\section*{Deep states and the gate}

A gate controls the electron density in a semiconductor film by shifting its potential, and deep states oppose the shift by taking up charge. We find the gate voltage needed for a tenfold change of electron density from a model with two sites, and we show that two sites can reproduce the electrostatics of the continuous film. At each question marked \emph{Predict}, settle on an answer before reading on.

The film occupies $0\le x\le d$ and has permittivity $\varepsilon$. At $x=0$ it meets a gate insulator of capacitance $C_i$; all capacitances are per unit area. The elementary charge is $q$, the temperature $T$ and Boltzmann's constant $k$. The potential $\psi(x)$ is measured from flat band, where the film is neutral and the gate voltage $V_G$ equals $V_{FB}$. A positive $\psi$ lowers electron energies by $q\psi$. The front and back potentials are $\psi_s=\psi(0)$ and $\psi_b=\psi(d)$. The premises are these.

\begin{enumerate}
\item The deep states have a density $g_d$ per volume and energy, constant in position and over the whole range of the energy integral below. The front interface has a constant density $D_{it}$ per area and energy.
\item All states are in equilibrium with a Fermi level $E_F$ fixed by the source. The drain voltage is small compared with $kT/q$, and $\psi$ depends on $x$ alone.
\item The conduction electrons are nondegenerate, with density $n=n_0\exp(q\psi/kT)$ and constant mobility. Their charge is omitted from Poisson's equation, which defines the subthreshold regime.
\item The back surface is isolated: it carries no charge and no field leaves it, so $\psi'(d)=0$.
\end{enumerate}

\paragraph{Predict.} The Fermi function $F(E)=1/[1+\exp((E-E_F)/kT)]$ has a step of width about $kT$. Does the charge trapped at a given $\psi$ depend on temperature?

It does not. A state with flat-band energy $E$ moves to $E-q\psi$, so the added density of trapped electrons is
\begin{equation}
\Delta n_t=g_d\int_{-\infty}^{\infty}\bigl[F(E-q\psi)-F(E)\bigr]\,dE=g_d\,q\psi .
\label{eq:trapped}
\end{equation}
To see this, differentiate the integral with respect to $q\psi$: the derivative is $F(-\infty)-F(\infty)=1$, and the integral vanishes at $\psi=0$. The charge density in the film is therefore $-q^2g_d\psi$, and by the same argument the interface charge is $-q^2D_{it}\psi_s$.

Since the charge is linear in the potential, the total charge of the film can be written as $-C_f\psi_s$, which defines the film capacitance $C_f$. The gate charge balances the interface and film charges:
\begin{equation}
C_i\,(V_G-V_{FB}-\psi_s)=(q^2D_{it}+C_f)\,\psi_s .
\label{eq:gate}
\end{equation}
A tenfold rise of the front density $n(0)$ needs a rise of $\psi_s$ by $\ln(10)\,kT/q$. The swing of the front density is thus
\begin{equation}
S_0\equiv\frac{dV_G}{d\log_{10}n(0)}
=\ln(10)\,\frac{kT}{q}\left[1+\frac{q^2D_{it}+C_f}{C_i}\right].
\label{eq:S0}
\end{equation}
It remains to find $C_f$, and then to relate $S_0$ to the swing of the drain current.

\section*{One site, then two}

A model with one site gives the whole film the potential $\psi_s$. Every deep state then responds in full, and
\begin{equation}
C_f^{(1)}=q^2g_d\,d .
\label{eq:one}
\end{equation}
One potential cannot describe a difference between front and back, so the smallest model with a potential drop across the film has two sites.

Put one site on each face. Each holds a trapped charge equal to $-C_t$ times its own potential, and a capacitance $C_c$ couples the two. Let $Q_s$ and $Q_b$ be the electric displacements that enter the film through the front and back faces. Gauss's law at the two sites reads
\begin{equation}
\begin{pmatrix}Q_s\\ Q_b\end{pmatrix}
=\begin{pmatrix}C_t+C_c&-C_c\\ -C_c&C_t+C_c\end{pmatrix}
\begin{pmatrix}\psi_s\\ \psi_b\end{pmatrix}.
\label{eq:matrix}
\end{equation}
The isolated back surface sets $Q_b=0$, and then $Q_s=C_f\psi_s$.

\paragraph{Predict.} Is $C_f$ equal to $2C_t$, or is it smaller? Consider very strong and very weak coupling first.

The second row of Eq.~\eqref{eq:matrix} is a capacitive divider, and inserting it in the first row gives $C_f$:
\begin{equation}
r\equiv\frac{\psi_b}{\psi_s}=\frac{C_c}{C_c+C_t},\qquad
C_f=C_t(1+r)=\frac{C_t\,(C_t+2C_c)}{C_t+C_c}.
\label{eq:two}
\end{equation}
The back site follows the front by the fraction $r$. Hence $C_f$ lies between $C_t$, reached for vanishing coupling, and $2C_t$, reached for infinite coupling.

Now define a number $\theta$ and a capacitance $Y$ by
\begin{equation}
\cosh\theta=1+\frac{C_t}{C_c},\qquad
Y=C_c\sinh\theta=\sqrt{C_t\,(C_t+2C_c)} .
\label{eq:theta}
\end{equation}
Since $Y\tanh\theta=Y^2/(C_c\cosh\theta)$, Eq.~\eqref{eq:two} becomes
\begin{equation}
C_f=Y\tanh\theta,\qquad r=\frac{1}{\cosh\theta}.
\label{eq:tanh}
\end{equation}
This form holds for any positive $C_t$ and $C_c$.

A first choice of the two parameters is geometric: give each site half of the deep states and couple the sites through a plate capacitor, so that $C_t=q^2g_dd/2$ and $C_c=\varepsilon/d$. Their ratio is $C_t/C_c=u^2/2$, where
\begin{equation}
u=\frac{d}{\lambda},\qquad \lambda=\sqrt{\frac{\varepsilon}{q^2g_d}} .
\label{eq:lambda}
\end{equation}
The length $\lambda$ thus emerges from the competition between trapping and coupling. Equation~\eqref{eq:two} gives
\begin{equation}
C_f^{\rm geo}=\frac{\varepsilon}{\lambda}\,\frac{u\,(u^2+4)}{2\,(u^2+2)},\qquad
r^{\rm geo}=\frac{2}{2+u^2}.
\label{eq:geo}
\end{equation}
For small $u$ the capacitance is $(\varepsilon/\lambda)(u-u^3/4+\dots)$, whose first term is the one-site value. For large $u$ it approaches $q^2g_dd/2$ and grows without bound, because half of all the states have been placed on the front face.

\section*{Two sites that match the continuous film}

\paragraph{Predict.} The continuous film has a potential at every depth. How many independent numbers are needed to fix its whole profile?

Two are needed, because Poisson's equation
\begin{equation}
\varepsilon\psi''=q^2g_d\,\psi,\qquad\text{that is,}\qquad \psi''=\psi/\lambda^2 ,
\label{eq:poisson}
\end{equation}
is linear and of second order. Taking the two face potentials as these numbers, every solution is a sum of two basis functions:
\begin{equation}
\psi(x)=\psi_s\,\frac{\sinh[(d-x)/\lambda]}{\sinh u}
+\psi_b\,\frac{\sinh(x/\lambda)}{\sinh u}.
\label{eq:basis}
\end{equation}
The displacements entering the faces are $Q_s=-\varepsilon\psi'(0)$ and $Q_b=\varepsilon\psi'(d)$. Differentiation gives
\begin{equation}
Q_s=\frac{\varepsilon}{\lambda}\,\frac{\psi_s\cosh u-\psi_b}{\sinh u},\qquad
Q_b=\frac{\varepsilon}{\lambda}\,\frac{\psi_b\cosh u-\psi_s}{\sinh u}.
\label{eq:faces}
\end{equation}
These relations are Eq.~\eqref{eq:matrix} with the matched parameters
\begin{equation}
C_c=\frac{\varepsilon}{\lambda\sinh u},\qquad
C_t=\frac{\varepsilon}{\lambda}\,\frac{\cosh u-1}{\sinh u}
=\frac{\varepsilon}{\lambda}\tanh\frac{u}{2}.
\label{eq:matched}
\end{equation}
With this choice the two-site model gives exactly the face potentials and the total charge of the continuous film, at any thickness. For small $u$ the matched parameters reduce to the geometric ones.

\paragraph{Predict.} Insert the matched parameters in Eq.~\eqref{eq:theta}. What do $\theta$ and $Y$ become?

One finds $1+C_t/C_c=\cosh u$, so $\theta=u$ and $Y=\varepsilon/\lambda$. Equations~\eqref{eq:tanh} and \eqref{eq:S0} now give the general statement for a finite film:
\begin{equation}
S_0=\ln(10)\,\frac{kT}{q}
\left[1+\frac{q^2D_{it}+(\varepsilon/\lambda)\tanh(d/\lambda)}{C_i}\right].
\label{eq:general}
\end{equation}
With $\psi_b=\psi_s/\cosh u$, the profile \eqref{eq:basis} becomes
\begin{equation}
\psi(x)=\psi_s f(x),\qquad f(x)=\frac{\cosh[(d-x)/\lambda]}{\cosh u}.
\label{eq:profile}
\end{equation}
Summing the trapped charge over this profile confirms the result: $q^2g_d\int_0^d f\,dx=(\varepsilon/\lambda)\tanh u$.

The two limits are
\begin{equation}
C_f\simeq q^2g_d\,d\quad(d\ll\lambda),\qquad
C_f\simeq q^2g_d\,\lambda=\sqrt{\varepsilon q^2g_d}\quad(d\gg\lambda).
\label{eq:limits}
\end{equation}
A thin film responds with all its states, and a thick film as if it had the thickness $\lambda$. Because $\tanh u$ is smaller than both $u$ and $1$, each limiting form is an upper bound on $C_f$. The expansion $\tanh u=u-u^3/3+\dots$ shows that the geometric model agrees with the continuous film in the first order of $u$ and departs from it in the third.

\section*{From the front density to the current}

At constant mobility and fixed small drain voltage, the drain current $I_D$ is proportional to the sheet density $N_s=\int_0^d n\,dx$. Its swing is $S=dV_G/d\log_{10}I_D$.

\paragraph{Predict.} Electrons at the back of the film also carry current. Is $S$ larger or smaller than $S_0$?

It is larger, because the gate moves the back potential less than the front potential. Write $a=q\psi_s/kT$, and let each matched site represent the conduction electrons of half the film. Then $N_s=(n_0d/2)(e^{a}+e^{ra})$ with $r=1/\cosh u$. Since $S=S_0/(d\ln N_s/da)$, the two-site swing is
\begin{equation}
S^{(2)}=S_0\,\frac{1+e^{-(1-r)a}}{1+r\,e^{-(1-r)a}} .
\label{eq:Stwo}
\end{equation}
It tends to $S_0$ for large positive $a$, where the front site carries the current, and to $S_0/r$ for large negative $a$, where the back site does.

In the continuous film $N_s=n_0\int_0^d e^{af}dx$, and the same differentiation gives
\begin{equation}
S=\frac{S_0}{\langle f\rangle},\qquad
\langle f\rangle=\frac{\int_0^d f\,e^{af}\,dx}{\int_0^d e^{af}\,dx}.
\label{eq:Scont}
\end{equation}
The average is weighted by the electron density. As $f$ lies between $1/\cosh u$ and $1$,
\begin{equation}
S_0\le S\le S_0\cosh u .
\label{eq:bounds}
\end{equation}
The derivative $d\langle f\rangle/da=\langle f^2\rangle-\langle f\rangle^2$ is a variance and is positive, so $S$ falls as the gate voltage rises. For large negative $a$ the weight gathers at the back and for large positive $a$ at the front, so $S$ has the same two limits as $S^{(2)}$. At flat band the weight is uniform and $S=S_0\,u/\tanh u$.

Equation~\eqref{eq:general} therefore gives the swing of the current in two cases: for a thin film, where $\cosh u\to1$, and for a band bending that confines the electrons to a depth over which $f$ stays close to $1$, provided premise~3 still holds. Otherwise it is a lower bound on that swing.

\section*{Numbers}

Take a model of a zinc tin oxide channel with $d=40$~nm, $T=400$~K and $D_{it}=10^{12}$~cm$^{-2}$\,eV$^{-1}$. Assume a relative permittivity of $15$, a deep-state density $g_d=10^{18}$~cm$^{-3}$\,eV$^{-1}$ and $C_i=400$~nF/cm$^2$. The results rest on these assumed parameters and belong to the model.

The thermal factor is $\ln(10)\,kT/q=79.4$~mV per decade, and the interface contributes $q^2D_{it}=160$~nF/cm$^2$. The screening length is $\lambda=28.8$~nm, so $u=1.39$. The geometric parameters are $C_t=320$ and $C_c=332$~nF/cm$^2$; the matched ones are $C_t=277$ and $C_c=245$~nF/cm$^2$.

\paragraph{Predict.} Which limiting form in Eq.~\eqref{eq:limits} comes closer for this film?

Both are upper bounds, and $u>1$ makes the thick-film form the smaller of the two, so it is the closer one.

\begin{center}
\begin{tabular}{lccc}
\hline
Model & $\psi_b/\psi_s$ & $C_f$ (nF/cm$^2$) & $S_0$ (mV/decade)\\
\hline
One site (thin-film form) & $1$ & $641$ & $238$\\
Two sites, geometric & $0.509$ & $484$ & $207$\\
Two sites, matched & $0.469$ & $407$ & $192$\\
Continuous film & $0.469$ & $407$ & $192$\\
Thick-film form & $0$ & $461$ & $203$\\
\hline
\end{tabular}
\end{center}

The matched sites and the continuous film give the same row. By Eq.~\eqref{eq:bounds}, the swing of the current lies between $192$ and $409$~mV per decade. Equations~\eqref{eq:gate}, \eqref{eq:Stwo} and \eqref{eq:Scont} give its values at three front potentials:

\begin{center}
\begin{tabular}{cccc}
\hline
$\psi_s$ (V) & $V_G-V_{FB}$ (V) & $S^{(2)}$ (mV/decade) & $S$ (mV/decade)\\
\hline
$-0.3$ & $-0.726$ & $405$ & $367$\\
$0$ & $0$ & $261$ & $302$\\
$0.3$ & $0.726$ & $193$ & $224$\\
\hline
\end{tabular}
\end{center}

The last two columns differ because the matching fixes the face potentials and the trapped charge, whereas $N_s$ samples the interior with an exponential weight. In the last row $S$ exceeds $S_0$ by $17$ percent.

The swing falls with rising $\psi_s$ more abruptly for two matched sites than for the continuous film, so the two curves, plotted for $d=40$~nm and $T=400$~K, cross below flat band. Both stay between $S_0\cosh u=409$ and $S_0=192$~mV per decade. The two sites come close to these limits within a few tenths of a volt, whereas the continuous film approaches them slowly, because its interior still carries part of the current.

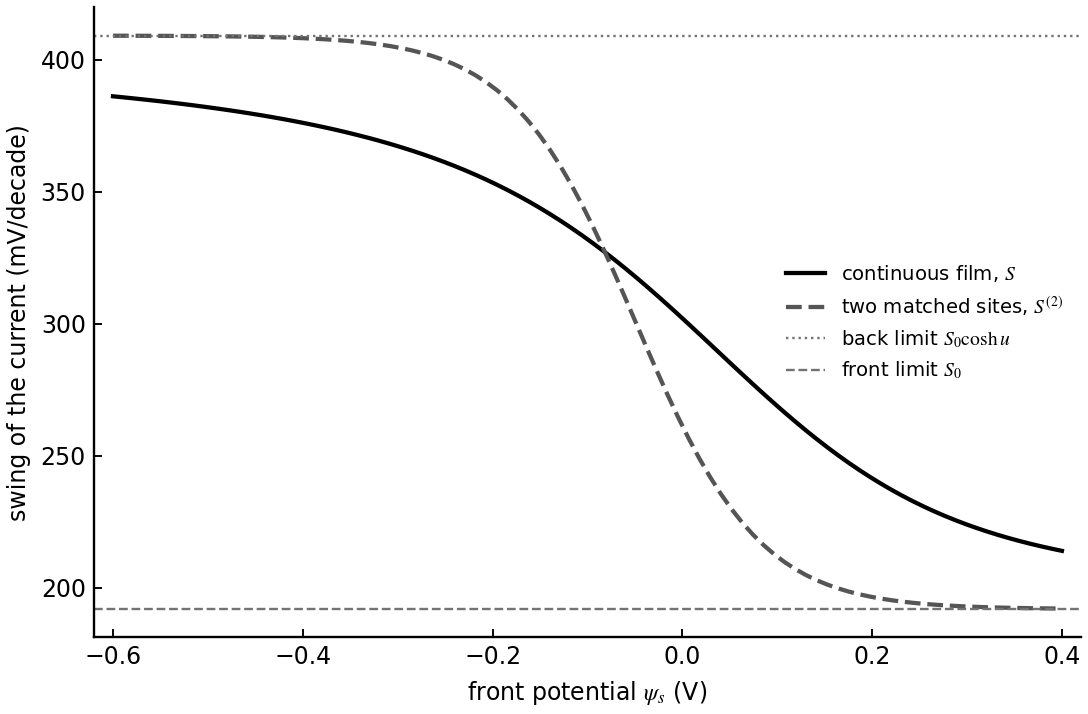

To check premise~3, compare the response $q^2n/kT$ of the conduction electrons with the response $q^2g_d$ of the deep states. With an assumed flat-band density $n_0=10^{10}$~cm$^{-3}$, the ratio $n/(kTg_d)$ is $0.0017$ at the front face in the last row, and it is smaller at every other depth and listed potential.

\paragraph{Predict.} Double the thickness and keep the other parameters. Does the film capacitance double?

It grows by the factor $\tanh(2u)/\tanh u=1.12$, since the added states lie where the potential is screened. The swing $S_0$ rises from $192$ to $202$~mV per decade and stays below the thick-film value. The swing of the current at flat band rises from $302$ to $566$~mV per decade: the screening that keeps the added states from loading the gate also weakens the gate's control of the electrons among them.